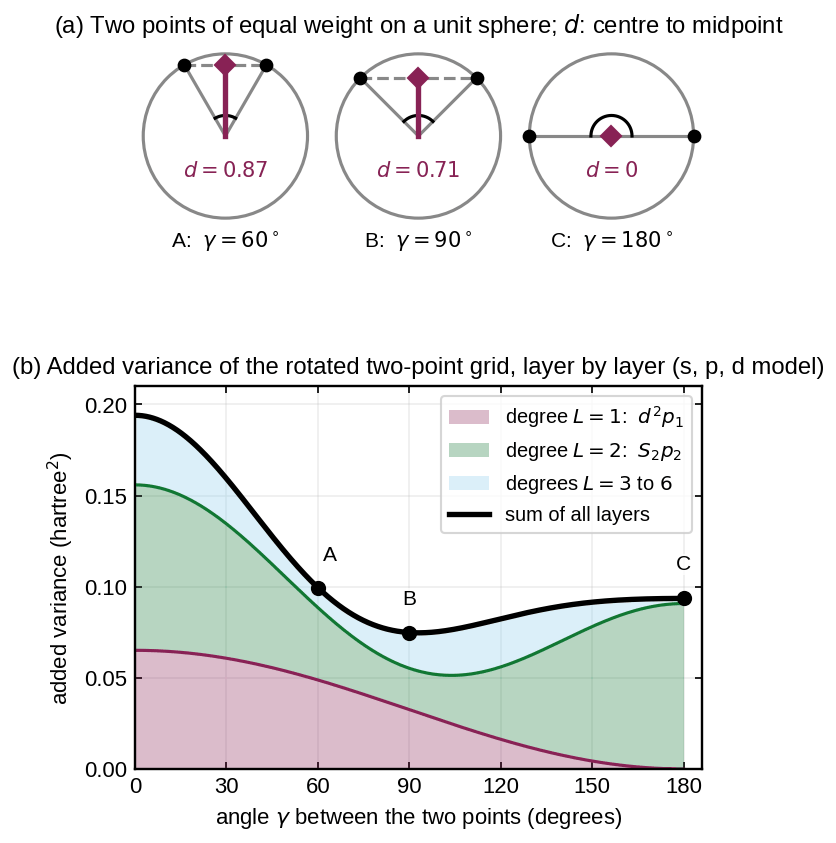

**Prediction: if the degree-1 strength $p_1$ is doubled and all else is kept, the valley in the black curve disappears and the best two-point grid becomes the antipodal one.**

The grid estimates the nonlocal pseudopotential energy of a one-electron model with s, p and d channels, at one electron position. Its orientation is drawn uniformly at random, so the mean is exact for every $\gamma$ and only the added variance depends on the grid.

Panel (a) supplies the geometry. The distance $d$ from centre to midpoint measures how badly the two points fail to cancel a degree-1 function; at C they cancel it completely.

The dark red layer turns this into noise: $d^2$ times $p_1$, the mean square of the integrand's degree-1 part over the sphere. Doubling $p_1$ therefore lays a second copy of this layer on the stack.

The green layer shows what opposition cannot cure. Even harmonics take equal values at opposite points, so at C the degree-2 noise is as large as at $\gamma=0$, where the grid is a single point. This layer, like the light blue one, keeps its thickness and is merely lifted.

The new black curve is thus the old one plus the dark red height. C stays where it is. B rises by about 0.03 hartree², which is enough to carry it above C.

For the valley to vanish altogether, the dark red curve must fall faster than the black one climbs, all the way from the present minimum to 180°. The closest contest is on the stretch from 120° to 150°. There the dark red curve drops by about 0.012 hartree²; read the black curve's climb between the same gridlines, and it is smaller. The redrawn sum should therefore descend all the way, from about 0.26 hartree² at $\gamma=0$ to its lowest value at C.

The best angle is thus set by the integrand as well as by the geometry: a stronger degree-1 part makes opposition worth its full degree-2 noise.